\section{One trap between two rows}

A row that is opened and closed again and again can move electrons into the storage node of a neighbouring row through a single trap. The smallest model of this disturbance has one trap with two states, empty and filled, and a row with two phases, open and closed. Four premises define it.

\begin{enumerate}
\item While the row is open, an empty trap captures an electron with probability $1/\tau_c$ per unit time, and a filled trap keeps its electron.
\item While the row is closed, a filled trap emits its electron with probability $1/\tau_e$ per unit time, and an empty trap stays empty.
\item Every emitted electron reaches the storage node of the neighbouring cell.
\item The phases switch abruptly, and $\tau_c$ and $\tau_e$ do not depend on the charge already transferred.
\end{enumerate}

The row cycle has period $T$. The duty cycle $D$, with $0<D<1$, is the fraction of the period during which the row is open. The transfer rate $R_T(D)$ is the mean number of electrons delivered per unit time once the occupation of the trap repeats from cycle to cycle.

The example has a cycle of 50 ns, and its timing rule demands $D\ge D_m$ with $D_m=0.65$. The row therefore stays open for at least 32.5 ns of each cycle. The task is to find the duty cycle that gives the largest disturbance, first without this rule and then with it.

\section{Exact solution for any cycle time}

Let $p_0$ and $p_1$ be the probabilities that the trap is empty and filled, written as a column vector. With
\begin{equation}
x=\frac{DT}{\tau_c},\qquad y=\frac{(1-D)T}{\tau_e},\qquad a=e^{-x},\qquad b=e^{-y},
\end{equation}
the open and the closed phase act on this vector through the matrices
\begin{equation}
U_o=\begin{pmatrix} a & 0\\ 1-a & 1\end{pmatrix},\qquad
U_c=\begin{pmatrix} 1 & 1-b\\ 0 & b\end{pmatrix}.
\end{equation}
The first matrix moves a share $1-a$ of the empty probability to the filled state. The second moves a share $1-b$ of the filled probability back.

Let $f$ be the probability that the trap is filled at the end of the open phase. After the closed phase it is $bf$, and after the next open phase it is $1-a+abf$. In the repeating state this equals $f$, so
\begin{equation}
f=\frac{1-a}{1-ab}.
\end{equation}
A deviation from this value is multiplied by $ab<1$ in each cycle, so the repeating state is reached from any start. The mean number of electrons emitted per cycle is $N=f(1-b)$:
\begin{equation}
N=\frac{(1-a)(1-b)}{1-ab}.
\end{equation}

A second form of $N$ is easier to optimise. Since $1-ab=(1-a)+(1-b)-(1-a)(1-b)$,
\begin{equation}
\frac1N=\frac1{1-a}+\frac1{1-b}-1 .
\end{equation}
With $1/(1-e^{-x})=\tfrac12+\tfrac12\coth(x/2)$, and the same for $y$, this becomes
\begin{equation}
N=\frac{2}{\coth(x/2)+\coth(y/2)},\qquad R_T(D)=\frac{N}{T}.
\end{equation}
This is the closed solution of the model for every period and every duty cycle. Because $\coth u>1$ for $u>0$, it also gives $N<1$: on average, less than one electron passes per cycle.

\section{The limit of fast cycling}

Let $T\to0$ at fixed $D$. Then $x$ and $y$ tend to zero, $\coth(x/2)$ approaches $2/x$, and $\coth(y/2)$ approaches $2/y$. The transfer rate tends to
\begin{equation}
R_0(D)=\frac{1}{S(D)},\qquad S(D)=\frac{\tau_c}{D}+\frac{\tau_e}{1-D}.
\end{equation}
Here $S$ is the mean time per transferred electron.

A chain with constant rates gives the same expression without any limit. Let the trap capture at all times with rate $r=D/\tau_c$ and emit at all times with rate $s=(1-D)/\tau_e$. These are the rates of the cycled trap averaged over one period. In the steady state capture and emission balance, $r\,p_0=s\,p_1$, so $p_1=r/(r+s)$. The transfer rate is
\begin{equation}
s\,p_1=\frac{rs}{r+s}=\frac{1}{1/r+1/s}=R_0(D).
\end{equation}
The two terms of $S$ are thus two mean waiting times in series. An empty trap waits $\tau_c/D$ for a capture, and a filled trap waits $\tau_e/(1-D)$ for an emission. A longer open time shortens the first wait and lengthens the second.

\section{Optimal duty cycle and ceiling}

The minimum of $S$ follows from completing a square:
\begin{equation}
S(D)=\left(\sqrt{\tau_c}+\sqrt{\tau_e}\right)^2
+\frac{\left[\sqrt{\tau_c}\,(1-D)-\sqrt{\tau_e}\,D\right]^2}{D(1-D)} .
\end{equation}
To check it, multiply both sides by $D(1-D)$. The mixed terms $\pm2\sqrt{\tau_c\tau_e}\,D(1-D)$ cancel, and the rest is $\tau_c(1-D)+\tau_eD$ on either side.

The last term is never negative, and it vanishes at one duty cycle:
\begin{equation}
D^*=\frac{\sqrt{\tau_c}}{\sqrt{\tau_c}+\sqrt{\tau_e}} .
\end{equation}
The largest rate in the fast limit is therefore
\begin{equation}
R^*=\frac{1}{\left(\sqrt{\tau_c}+\sqrt{\tau_e}\right)^2}.
\end{equation}
The slower process receives the larger share of the cycle, but the shares go with the square roots of the times.

The square also gives the penalty for a duty cycle away from the optimum. Its bracket equals $(\sqrt{\tau_c}+\sqrt{\tau_e})(D^*-D)$, so
\begin{equation}
\frac{R_0(D)}{R^*}=\frac{D(1-D)}{D(1-D)+(D-D^*)^2}.
\end{equation}
Relative to the ceiling, the whole curve depends on the two times through $D^*$ alone.

\subsection*{Why $R^*$ bounds every cycle time}

For $u>0$ the inequality $\tanh u<u$ gives $\coth u>1/u$. Hence $1/N>1/x+1/y$, and
\begin{equation}
R_T(D)<R_0(D)\le R^*\qquad\text{for every } T>0 .
\end{equation}
No periodic open-and-closed cycle of this model reaches $R^*$, and cycles at $D^*$ come as close to it as desired when $T$ is made short enough. In this sense $R^*$ is a ceiling.

The approach is monotonic. At fixed $D$, $1/R_T$ is a sum of two terms of the form $\tfrac{T}{2}\coth(cT)$ with $c>0$. The function $u\coth u$ has the derivative $(\sinh u\cosh u-u)/\sinh^2u$, which is positive for $u>0$. So $1/R_T$ grows with $T$, and a shorter cycle at the same duty cycle transfers electrons faster.

The expansion $u\coth u=1+u^2/3+\dots$ gives the leading shortfall:
\begin{equation}
1-\frac{R_T(D)}{R_0(D)}=\frac{xy}{12}+\dots=\frac{D(1-D)\,T^2}{12\,\tau_c\tau_e}+\dots
\end{equation}

\section{The optimum under a timing rule}

Now require $D\ge D_m$. The derivative
\begin{equation}
S'(D)=-\frac{\tau_c}{D^2}+\frac{\tau_e}{(1-D)^2}
\end{equation}
increases with $D$ and vanishes at $D^*$. If $D^*\ge D_m$, the rule leaves the optimum accessible. If $D^*<D_m$, then $S$ rises throughout the allowed range, and the worst allowed duty cycle is the limit $D_m$ itself. The condition $D^*\ge D_m$ can be written in terms of the two times, and the largest allowed rate is
\begin{equation}
R_{\max}=
\begin{cases}
\dfrac{1}{(\sqrt{\tau_c}+\sqrt{\tau_e})^2}, & \dfrac{\tau_c}{\tau_e}\ge\left(\dfrac{D_m}{1-D_m}\right)^2,\\[3ex]
\dfrac{1}{\tau_c/D_m+\tau_e/(1-D_m)}, & \text{otherwise.}
\end{cases}
\end{equation}
For $D_m=0.65$ the threshold of $\tau_c/\tau_e$ is 3.45.

The same reasoning works at finite $T$. The function $\coth u$ is convex for $u>0$, so $1/N$ is a convex function of $D$. It diverges at $D=0$ and $D=1$ and has one minimum between them. Setting its derivative to zero gives
\begin{equation}
\sqrt{\tau_c}\,\sinh\frac{DT}{2\tau_c}=\sqrt{\tau_e}\,\sinh\frac{(1-D)T}{2\tau_e}.
\end{equation}
The left side rises with $D$ and the right side falls. If the left side is already larger at $D_m$, the optimum lies below the allowed range and $D_m$ gives the largest allowed rate. For $T\to0$ the condition reduces to $D/\sqrt{\tau_c}=(1-D)/\sqrt{\tau_e}$, which is solved by $D^*$.

\section{Two traps in numbers}

Two model traps show both cases. Trap A has the assumed times $\tau_c=4000$ ns and $\tau_e=1000$ ns. Trap B has the same two values exchanged. The ceiling is symmetric in the two times, so both traps share it: one electron per 9000 ns, or 111 electrons per millisecond. Their optimal duty cycles add up to 1.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Trap A & Trap B\\
\hline
$\tau_c/\tau_e$ & 4 & 0.250\\
$D^*$ without the rule & 0.6667 & 0.3333\\
Fast-limit optimum for $D\ge D_m$ & 0.6667 & 0.6500\\
$R_{\max}$ in the fast limit (1/ms) & 111.1 & 77.12\\
$R_T$ at this $D$, given cycle (1/ms) & 111.1 & 77.12\\
Cycles per electron, $1/N$ & 180.0 & 259.3\\
\hline
\end{tabular}
\end{center}

Trap A lies above the threshold ratio, and its optimum satisfies the rule. The timing rule gives no protection against it in the fast limit. Trap B lies below the threshold. Its optimum is forbidden, and the rule lowers the largest fast-limit rate by 30.6 percent.

The plot below shows the fast-limit rate $R_0(D)$ of both traps, with $\tau_c=4000$ ns and $\tau_e=1000$ ns for trap A and the two values exchanged for trap B. Both curves touch the same ceiling $R^*$, trap A just inside the allowed range to the right of $D_m=0.65$ and trap B well outside it. Within the allowed range the rate of trap B only falls, so its largest allowed value lies at $D_m$.

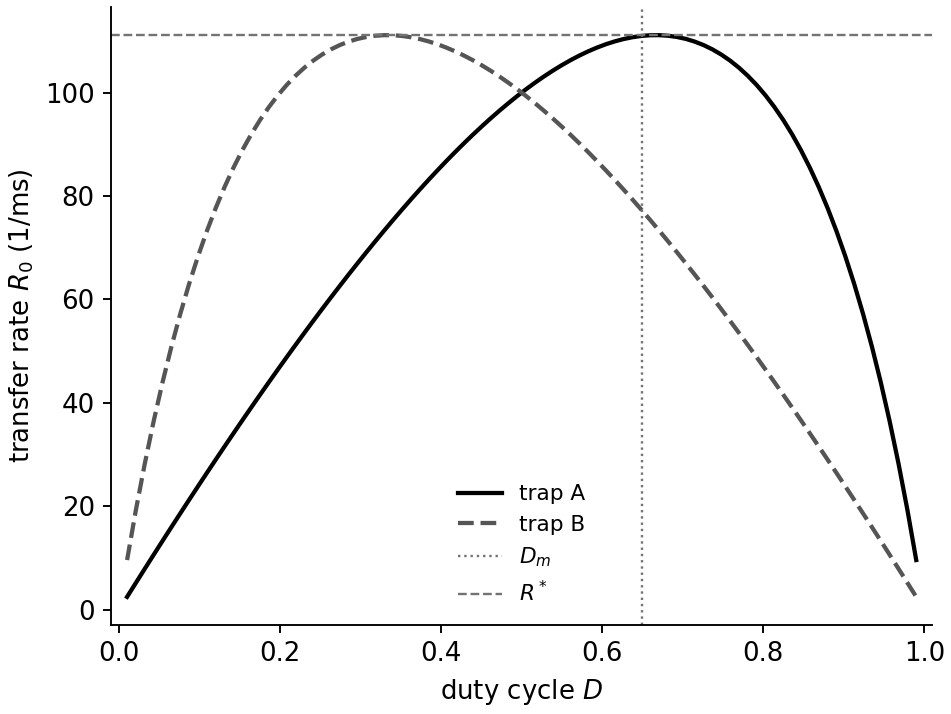

The last two rows of the table use the exact solution at $T=50$ ns. For trap A at $D^*$ the exact rate falls short of the ceiling by 11.6 parts per million, in agreement with the term $xy/12$. For trap B the left side of the finite-$T$ condition exceeds the right side at $D_m$, so the limit of the rule remains the worst allowed duty cycle at this cycle time.

\subsection*{Longer cycles}

The general statement concerns the limit $T\to0$. The exact solution shows how the optimum of trap A moves when the cycle is lengthened. The last column gives the rate at the exact optimum, divided by $R^*$.

\begin{center}
\begin{tabular}{ccc}
\hline
$T$ (ns) & Exact optimal $D$ & $R_T/R^*$\\
\hline
50 & 0.6667 & 0.99999\\
1000 & 0.6674 & 0.99540\\
10000 & 0.7098 & 0.71299\\
\hline
\end{tabular}
\end{center}

The rate falls from row to row, and the optimal open fraction of trap A grows.

\subsection*{What the rule does to a charge budget}

Let a model cell tolerate an assumed mean gain of 6000 electrons, and let its neighbour be cycled without pause through a refresh interval of 64 ms. The trap starts in its repeating state. With the exact rates of the first table, trap A uses up the budget after 54.0 ms, within the interval. Trap B, held to $D_m$, needs 77.8 ms, which is longer than the interval. At its unrestricted $D^*$ trap B would have the same rate as trap A, because exchanging $\tau_c$ with $\tau_e$ and $D$ with $1-D$ leaves $N$ unchanged. In this model the timing rule thus decides whether trap B exhausts the budget, and it does not help against trap A.

\section{Exercises with solutions}

\paragraph{1. Equal times.} Let $\tau_c=\tau_e=\tau$. Find $D^*$, the ceiling and the exact rate at $D^*$. Which fraction of the ceiling remains in the fast limit at $D_m=0.65$?

\emph{Solution.} The optimum is $D^*=1/2$ and the ceiling is $R^*=1/(4\tau)$. At $D=1/2$ both hyperbolic cotangents have the argument $T/(4\tau)$, so
\begin{equation}
R_T\!\left(\tfrac12\right)=\frac1T\tanh\frac{T}{4\tau},
\end{equation}
which tends to $1/(4\tau)$ for $T\to0$. In the fast limit $S(D)=\tau/[D(1-D)]$, so the remaining fraction at $D_m$ is $4D_m(1-D_m)=0.910$.

\paragraph{2. Very long cycles.} Show that the exact optimum tends to $\tau_c/(\tau_c+\tau_e)$ for $T\to\infty$, and evaluate it for trap A at $T=100000$ ns.

\emph{Solution.} At the optimum $\sinh(x/2)/\sinh(y/2)=\sqrt{\tau_e/\tau_c}$. As $T$ grows, at least one of $x$ and $y$ grows without bound, and the fixed ratio forces the other to follow. Then $\sinh(x/2)$ approaches $e^{x/2}/2$, and likewise for $y$, so $x-y\to\ln(\tau_e/\tau_c)$. Solving for $D$ gives
\begin{equation}
D\simeq\frac{\tau_c}{\tau_c+\tau_e}\left[1+\frac{\tau_e}{T}\ln\frac{\tau_e}{\tau_c}\right].
\end{equation}
The bracket tends to 1. For trap A at the stated period the formula gives 0.7889, and the limit is 0.8000. The shares of the cycle now go with the times themselves, whereas in the fast limit they go with the square roots.

\paragraph{3. Finding a forbidden optimum.} In the fast limit, two made-up readings at allowed duty cycles give mean times per electron of $S_1=13000$ ns at $D_1=0.65$ and $S_2=21300$ ns at $D_2=0.8$. Find $\tau_c$, $\tau_e$ and $D^*$.

\emph{Solution.} Multiplying $S(D)$ by $D$ gives $DS=\tau_c+\tau_eD/(1-D)$, a straight line in the variable $D/(1-D)$. Its slope is
\begin{equation}
\tau_e=\frac{D_2S_2-D_1S_1}{D_2/(1-D_2)-D_1/(1-D_1)},
\end{equation}
and its intercept is $\tau_c=D_1S_1-\tau_eD_1/(1-D_1)$. The readings give $\tau_e=4009$ ns and $\tau_c=1005$ ns. Hence $D^*=0.334$, which lies below the allowed range, and the ceiling without the rule is 111 electrons per millisecond. Two readings inside the allowed range thus determine the optimum outside it.